\noindent\textbf{Student:} The local energy becomes infinite at some configurations, but they form a set of probability zero. Why should they affect a Monte Carlo average?

\noindent\textbf{Lecturer:} Their neighbourhoods have positive probability, and the rate at which that probability shrinks decides which moments exist. Let us derive the rate. We use atomic units, with energies in hartree and lengths in bohr. For $N$ electrons and fixed point nuclei the Hamiltonian is $H=-\frac12\nabla^2+V$, where $\nabla$ acts on all $3N$ coordinates $X$ and $V$ is the sum of the Coulomb interactions. Take a real, normalised trial function $\Psi(X)$ and draw configurations with density $\Psi^2$. With angle brackets for averages over this density, the local energy, its mean and its variance are
\begin{equation}
E_L=\frac{H\Psi}{\Psi},\qquad \bar E=\langle E_L\rangle=\int\Psi H\Psi\,dX,\qquad \sigma^2=\langle(E_L-\bar E)^2\rangle .
\end{equation}
Write $p(E)$ for the probability density of the values $E$ taken by $E_L$. The denominator of $E_L$ vanishes at a node, and its numerator can diverge where two charges meet. We take these cases in turn.

\noindent\textbf{Student:} At a node $V\Psi$ vanishes too. Why doesn't the whole numerator vanish?

\noindent\textbf{Lecturer:} Because the Laplacian need not. Take a compact patch of the nodal surface, away from all coalescences of charges, near which $\Psi$ is smooth and on which $\nabla\Psi\neq0$. Label its points by $s$, call its surface element $dS$, and let $x$ be the signed distance from it in the direction of $\nabla\Psi$. Define on the patch
\begin{equation}
g(s)=|\nabla\Psi|,\qquad h(s)=-\tfrac12\nabla^2\Psi .
\end{equation}
Taylor's theorem gives $\Psi=gx+O(x^2)$ and $H\Psi=h+O(x)$. In a thin layer around the patch $\Psi/x$ is smooth and nonzero, so $xE_L$ is smooth and equals $h/g$ at $x=0$. Therefore
\begin{equation}\label{eq:node}
E_L=\frac{h}{g\,x}+b(x,s),\qquad \Psi^2\,dX=g^2x^2\,[1+O(x)]\,dx\,dS ,
\end{equation}
where $b$ and its $x$ derivative are bounded. The curvature of the surface changes the volume element by a factor $1+O(x)$, which is included in the bracket.

\noindent\textbf{Student:} So $h$ measures how far the node is from its correct position?

\noindent\textbf{Lecturer:} No. For an eigenfunction $\Phi$, the function $H\Phi$ is proportional to $\Phi$, so $\nabla^2\Phi=0$ on the patch and there is no pole. Now take $\Psi=e^{J}\Phi$ with a smooth function $J$. The node has not moved, but on it $\nabla^2\Psi=2e^{J}\nabla J\cdot\nabla\Phi$, and hence $h/g=-\partial J/\partial x$. A correctly placed node can thus carry a pole. The condition for a pole is $h\neq0$.

\noindent\textbf{Student:} Where two charges meet, $\Psi$ need not vanish at all. Nothing supplies the factor $x^2$ there, so I expect a heavier tail.

\noindent\textbf{Lecturer:} The volume element supplies it. Let $\mathbf r=r\mathbf n$ be the separation of the pair, with $\mathbf n$ a unit vector, and let $X'$ be the remaining coordinates, including the midpoint if both particles are electrons. This change of variables has unit Jacobian. The terms of $H$ that can produce a pole at $r=0$ are
\begin{equation}
-\frac{1}{2\mu}\nabla_{\mathbf r}^2+\frac{q}{r},
\end{equation}
with $\mu=\frac12$, $q=1$ for two electrons, and $\mu=1$, $q=-Z$ for an electron and a nucleus of charge $Z$. Take a compact patch of $X'$ away from other coalescences. Assume that near it $\Psi=f_0+rf_1$, with $f_0$ and $f_1$ smooth in the Cartesian coordinates, and that the contact value $\Psi_0(X')=f_0|_{r=0}$ is nonzero. Define the logarithmic slope $\gamma=(f_1/f_0)|_{r=0}$. The product rule gives
\begin{equation}
\nabla_{\mathbf r}^2(rf_1)=\frac{2f_1}{r}+2\,\mathbf n\cdot\nabla_{\mathbf r}f_1+r\nabla_{\mathbf r}^2f_1 .
\end{equation}
So $rE_L$ is smooth in $r$ at fixed $\mathbf n$ and $X'$, and equals $q-\gamma/\mu$ at $r=0$. With $d\Omega$ the solid angle of $\mathbf n$,
\begin{equation}\label{eq:cusp}
E_L=\frac{q-\gamma/\mu}{r}+b,\qquad \Psi^2\,dX=\Psi_0^2\,r^2\,[1+O(r)]\,dr\,d\Omega\,dX' ,
\end{equation}
where again $b$ and its $r$ derivative are bounded. The pole disappears when $\gamma=\mu q$, which is Kato's cusp condition. We call the cusp unmet when this condition fails.

\noindent\textbf{Student:} Both cases have a simple pole and a quadratic weight. I suppose you now drop $b$ and change variables. But the coefficient of the pole can pass through zero along the patch, and there $b$ is not small by comparison.

\noindent\textbf{Lecturer:} Then we keep $b$. Write either case, in a distance $0<\xi<\delta$ and transverse variables $s$ with measure $d\nu$, as
\begin{equation}\label{eq:form}
E_L=\frac{c(s)}{\xi}+b(\xi,s),\qquad \Psi^2\,dX=W(s)\,\xi^2\,[1+O(\xi)]\,d\xi\,d\nu ,
\end{equation}
with $W$ bounded, $|c|\le C$, $|b|\le B$ and $|\partial_\xi b|\le B'$. Fix an energy with $|E|>B+\max(C/\delta,\,B'\delta)$, and solve $E_L=E$ for $\xi$ at fixed $s$.

If $c$ is zero or has the sign opposite to $E$, there is no solution, since $b$ cannot reach $E$. If $c$ has the sign of $E$, then $E_L$ is infinite with that sign as $\xi\to0$ and has magnitude below $|E|$ at $\xi=\delta$, so a solution exists. At any solution the slope is $-(E-b)/\xi+\partial_\xi b$, whose sign is opposite to that of $E$ by our choice of $|E|$. Two successive crossings of one level cannot have slopes of the same sign, so the solution is unique. It satisfies
\begin{equation}
\xi=\frac{c}{E-b}=\frac{c}{E}\,[1+O(|E|^{-1})],
\end{equation}
and the magnitude of the slope there is
\begin{equation}
|\partial_\xi E_L|=\frac{|c|}{\xi^2}\left|1-\frac{c\,\partial_\xi b}{(E-b)^2}\right|=\frac{|c|}{\xi^2}\,[1+O(E^{-2})].
\end{equation}
Neither correction has $c$ in a denominator, so both are uniform over the patch, however small $c$ becomes. The density of $E_L$ is the weight divided by this slope, integrated over $s$:
\begin{equation}\label{eq:tail}
\begin{aligned}
p_{\mathrm{patch}}(E)&=\int_{cE>0}\frac{W\xi^4}{|c|}\,[1+O(|E|^{-1})]\,d\nu\\
&=\frac{1+O(|E|^{-1})}{E^4}\int_{cE>0}W|c|^3\,d\nu .
\end{aligned}
\end{equation}
Two powers of $1/E$ come from the weight and two from the slope.

\noindent\textbf{Student:} Then nodes and cusps give the same power. What distinguishes them?

\noindent\textbf{Lecturer:} The signs that $c$ takes. Call $A_\pm$ the coefficient of $E^{-4}$ as $E\to\pm\infty$. A nodal layer consists of two regions of the form \eqref{eq:form}, one with $x=\xi$ and $c=h/g$, the other with $x=-\xi$ and $c=-h/g$. Both have $W=g^2$ by \eqref{eq:node}. Each point with $h\neq0$ therefore feeds the two tails equally:
\begin{equation}\label{eq:Anode}
A_+^{\mathrm{node}}=A_-^{\mathrm{node}}=\int\frac{|h|^3}{g}\,dS .
\end{equation}
At a coalescence $r$ is positive, so there is a single region. By \eqref{eq:cusp} it has $W=\Psi_0^2$ and $c=q-\gamma/\mu$, both independent of $\mathbf n$. The solid angle gives $4\pi$:
\begin{equation}\label{eq:Acusp}
A_\pm^{\mathrm{cusp}}=4\pi\int_{\pm c>0}\Psi_0^2\,\left|q-\frac{\gamma}{\mu}\right|^3dX' .
\end{equation}
An unmet cusp whose $c$ keeps one sign gives a one-sided tail, towards high energy for $c>0$ and towards low energy for $c<0$. If $c$ changes sign with $X'$, or if two unmet cusps have opposite signs, both tails are present.

\noindent\textbf{Student:} Your patches are compact and avoid one another. You have said nothing about places where singular sets intersect, or about electrons far from the nuclei.

\noindent\textbf{Lecturer:} Those need a further premise. Cover more and more of the nodes and coalescences with non-overlapping layers of the two kinds. We assume that the summed amplitudes tend to finite limits, which we now call $A_\pm$. We also assume that the remainder of configuration space contributes to $u^3\,\mathrm{Prob}(|E_L|>u)$ an amount whose upper limit, as $u\to\infty$, can be made arbitrarily small by extending the cover. Define $Q_\pm(u)=\mathrm{Prob}(\pm E_L>u)$. Integrating \eqref{eq:tail} from $u$ to infinity then gives
\begin{equation}\label{eq:Q}
\lim_{u\to\infty}u^3Q_\pm(u)=\frac{A_\pm}{3}.
\end{equation}
Without this premise a single patch still gives a lower bound on the tail probability, because the rest of configuration space cannot contribute a negative probability.

\noindent\textbf{Student:} If the tail is a power, why should I believe that the variance exists?

\noindent\textbf{Lecturer:} Put $Q=Q_++Q_-$ and $A=A_++A_-$, and suppose $A>0$. For $k>0$, write $|E_L|^k$ as the integral of $ku^{k-1}$ from zero to $|E_L|$. The integrand is nonnegative, so Tonelli's theorem lets us average under the integral:
\begin{equation}
\langle|E_L|^k\rangle=k\int_0^\infty u^{k-1}Q(u)\,du .
\end{equation}
The lower end converges because $Q\le1$. At the upper end the integrand behaves as $(kA/3)\,u^{k-4}$ by \eqref{eq:Q}. Hence
\begin{equation}\label{eq:moments}
\langle|E_L|^k\rangle<\infty\quad(0<k<3),\qquad \langle|E_L|^k\rangle=\infty\quad(k\ge3).
\end{equation}
Subtracting a constant from $E_L$ does not change the limit \eqref{eq:Q}, so the same holds for absolute central moments. The mean and the variance are finite, while the third absolute moment and all higher ones diverge. The divergence follows from the lower bound alone, so one patch with a nonzero amplitude is enough for it. At $k=3$ it is logarithmic: if values with $|E_L|>U$ are counted as zero, the same interchange gives
\begin{equation}\label{eq:log}
\langle|E_L|^3\rangle_U=3\int_0^Uu^2Q(u)\,du-U^3Q(U)\sim A\ln U\qquad(U\to\infty).
\end{equation}

\noindent\textbf{Student:} But the two tails of a node are equal. Surely they cancel in the signed third moment.

\noindent\textbf{Lecturer:} The logarithms cancel if you cut off at $-U$ and $+U$. Move the upper cutoff to $\lambda U$, with a fixed $\lambda>1$, and apply \eqref{eq:log} to the upper tail alone. The two boundary terms tend to the same limit, and the truncated moment changes by
\begin{equation}
\int_U^{\lambda U}E^3p(E)\,dE\;\longrightarrow\;A_+\ln\lambda .
\end{equation}
The answer depends on how the cutoffs are removed, so the signed third moment does not exist as an expectation value.

\noindent\textbf{Student:} Then can I still put an error bar on the energy?

\noindent\textbf{Lecturer:} Yes. For $M$ independent samples with finite variance, the central limit theorem says that the error of the sample mean, divided by $\sigma/\sqrt M$, tends in distribution to a standard normal variable. The sample average of $(E_L-\bar E)^2$ also converges to $\sigma^2$, by the law of large numbers. The variance of that second average, however, is
\begin{equation}
\frac{\langle(E_L-\bar E)^4\rangle-\sigma^4}{M}=\infty
\end{equation}
by \eqref{eq:moments}, so this estimate of $\sigma^2$ has no finite standard error.

The tail also fixes the size of the largest sample. All $M$ values lie at or below $u$ with probability $[1-Q_+(u)]^M$. Setting this to $\frac12$ gives $MQ_+\to\ln2$ for large $M$. If $A_+>0$, the median of the largest value therefore grows as
\begin{equation}\label{eq:max}
u_{\mathrm{med}}\sim\left(\frac{MA_+}{3\ln2}\right)^{1/3}.
\end{equation}

\noindent\textbf{Student:} The finite variance still rests on your premise about the remainder. Show me a case in which we can do without it.

\noindent\textbf{Lecturer:} Take H$^-$, with $Z=1$, in a spin singlet. As the model trial function choose two hydrogen $1s$ orbitals and no electron--electron Jastrow factor, that is, no factor depending on $r=|\mathbf r_1-\mathbf r_2|$:
\begin{equation}
\Psi=\frac{e^{-r_1-r_2}}{\pi},\qquad H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac1{r_1}-\frac1{r_2}+\frac1r .
\end{equation}
This function is normalised and has no node. At the nucleus $\gamma=-1=\mu q$, so both nuclear cusps are met. Where the electrons meet away from the nucleus, $\Psi$ is smooth, so $\gamma=0$ and $c=1$. Multiplying by a Jastrow factor of logarithmic slope $\frac12$ at $r=0$ would make $c$ vanish. Without it, \eqref{eq:Acusp} predicts $A_-=0$ and, with $R$ the distance of the coincident electrons from the nucleus,
\begin{equation}\label{eq:AH}
A_+=4\pi\int_0^\infty\frac{e^{-4R}}{\pi^2}\,4\pi R^2\,dR=\frac12 .
\end{equation}

Now we find the whole distribution without using that prediction. Since $-\frac12\nabla_i^2e^{-r_i}=(-\frac12+1/r_i)\,e^{-r_i}$, the nuclear attractions cancel and
\begin{equation}
E_L=-1+\frac1r .
\end{equation}
We therefore need the density $w(r)$ of the electron separation. If $\theta$ is the angle between $\mathbf r_1$ and $\mathbf r_2$, the law of cosines gives $r\,dr=r_1r_2\sin\theta\,d\theta$ at fixed $r_1$ and $r_2$. After the other angles are integrated, the volume element is $8\pi^2r_1r_2r\,dr_1\,dr_2\,dr$. Put $v=r_1+r_2$ and $t=r_1-r_2$. Then $r_1r_2\,dr_1\,dr_2=\frac18(v^2-t^2)\,dv\,dt$, and the triangle inequalities become $|t|\le r\le v$. Thus
\begin{equation}\label{eq:w}
\begin{aligned}
w(r)&=r\int_r^\infty e^{-2v}\int_{-r}^{r}(v^2-t^2)\,dt\,dv\\
&=r\int_r^\infty e^{-2v}\left(2rv^2-\tfrac23r^3\right)dv
=r^2\left(\tfrac12+r+\tfrac23r^2\right)e^{-2r}.
\end{aligned}
\end{equation}
The shifted energy $y=E+1=1/r$ has $|dr/dy|=y^{-2}$, so
\begin{equation}\label{eq:pH}
p(E)=\frac{e^{-2/y}}{y^4}\left(\frac12+\frac1y+\frac{2}{3y^2}\right)\quad(y>0),
\end{equation}
and $p(E)=0$ for $E\le-1$. There is no lower tail, and $E^4p(E)\to\frac12$ as $E\to\infty$, in agreement with \eqref{eq:AH}. Equation \eqref{eq:pH} includes distant electrons and the point where both electrons reach the nucleus, so it proves \eqref{eq:Q} for this trial function.

At high energy the exact density, plotted against $y=E+1$ on logarithmic axes, joins a straight line of slope $-4$. That line is $A_+/y^4$ with the amplitude $A_+=\frac12$ predicted from the unmet cusp alone, and at $y=10$ hartree the density has already reached $99.3$ per cent of it. At small $y$, where the electrons are far apart, the factor $e^{-2/y}$ cuts the density off far below the line.

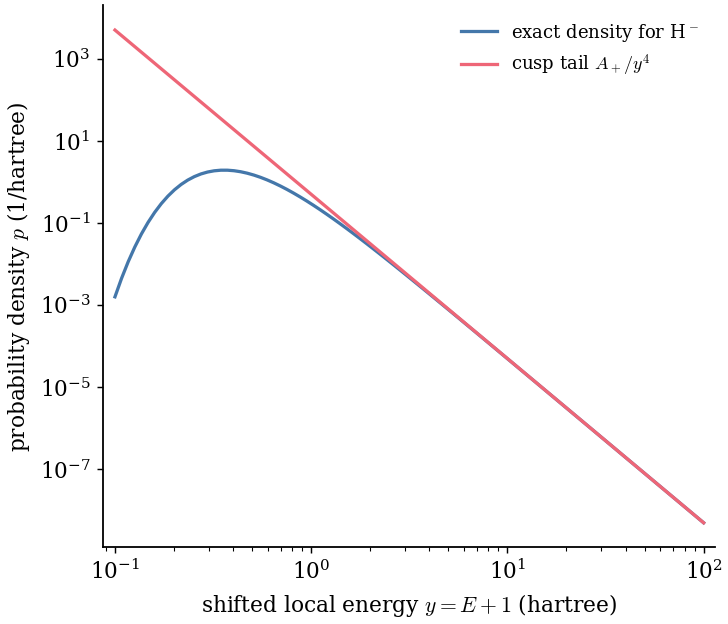

\noindent\textbf{Student:} I would like to see the second moment settle while the third keeps growing, in numbers.

\noindent\textbf{Lecturer:} Applying $\int_0^\infty r^ne^{-2r}dr=n!/2^{n+1}$ to \eqref{eq:w} gives unit normalisation, $\langle1/r\rangle=\frac58$ and $\langle1/r^2\rangle=\frac23$. So $\bar E=-\frac38$ hartree and $\sigma^2=\frac23-(\frac58)^2$, which makes $\sigma=0.525$ hartree. Now cut off at $y=Y$, and put $\rho=1/Y$. The probability beyond the cutoff is
\begin{equation}
P(Y)=\int_0^\rho w\,dr=1-e^{-2\rho}\left(1+2\rho+2\rho^2+\tfrac76\rho^3+\tfrac13\rho^4\right),
\end{equation}
and the tail law requires $6Y^3P(Y)\to1$. The truncated moments of $y$, defined by $T_k(Y)=\int_\rho^\infty r^{-k}w\,dr$, are
\begin{equation}
\begin{aligned}
T_2&=e^{-2\rho}\left(\tfrac23+\tfrac56\rho+\tfrac13\rho^2\right),\\
T_3&=\tfrac12\,\mathrm{E}_1(2\rho)+e^{-2\rho}\left(\tfrac23+\tfrac13\rho\right),
\end{aligned}
\end{equation}
where $\mathrm{E}_1(z)=\int_z^\infty e^{-t}\,dt/t$ is the exponential integral. In atomic units they take these values:
\begin{center}
\begin{tabular}{rccc}
\hline
$Y$ & $6Y^3P(Y)$ & $T_2(Y)$ & $T_3(Y)$\\
\hline
$1$ & $0.7219$ & $0.2481$ & $0.160$\\
$10$ & $0.9960$ & $0.6168$ & $1.184$\\
$100$ & $1.0000$ & $0.6617$ & $2.334$\\
$1000$ & $1.0000$ & $0.6662$ & $3.485$\\
\hline
\end{tabular}
\end{center}
The second moment approaches $\frac23$. The third rises by $1.151$ between the last two rows, against $A_+\ln10=1.151$ for each factor of ten from the logarithmic law \eqref{eq:log}.

\noindent\textbf{Student:} And what does that mean for a run of $M=1000000$ independent samples?

\noindent\textbf{Lecturer:} The mean has the standard error $\sigma/\sqrt M=5.25 \times 10^{-4}$ hartree. Equation \eqref{eq:max}, applied to $y$ with $A_+=\frac12$, puts the median of the largest $y$ at $62.2$ hartree. So in about half of such runs the largest local energy exceeds $61.2$ hartree, which is $117$ times $\sigma$ above the mean.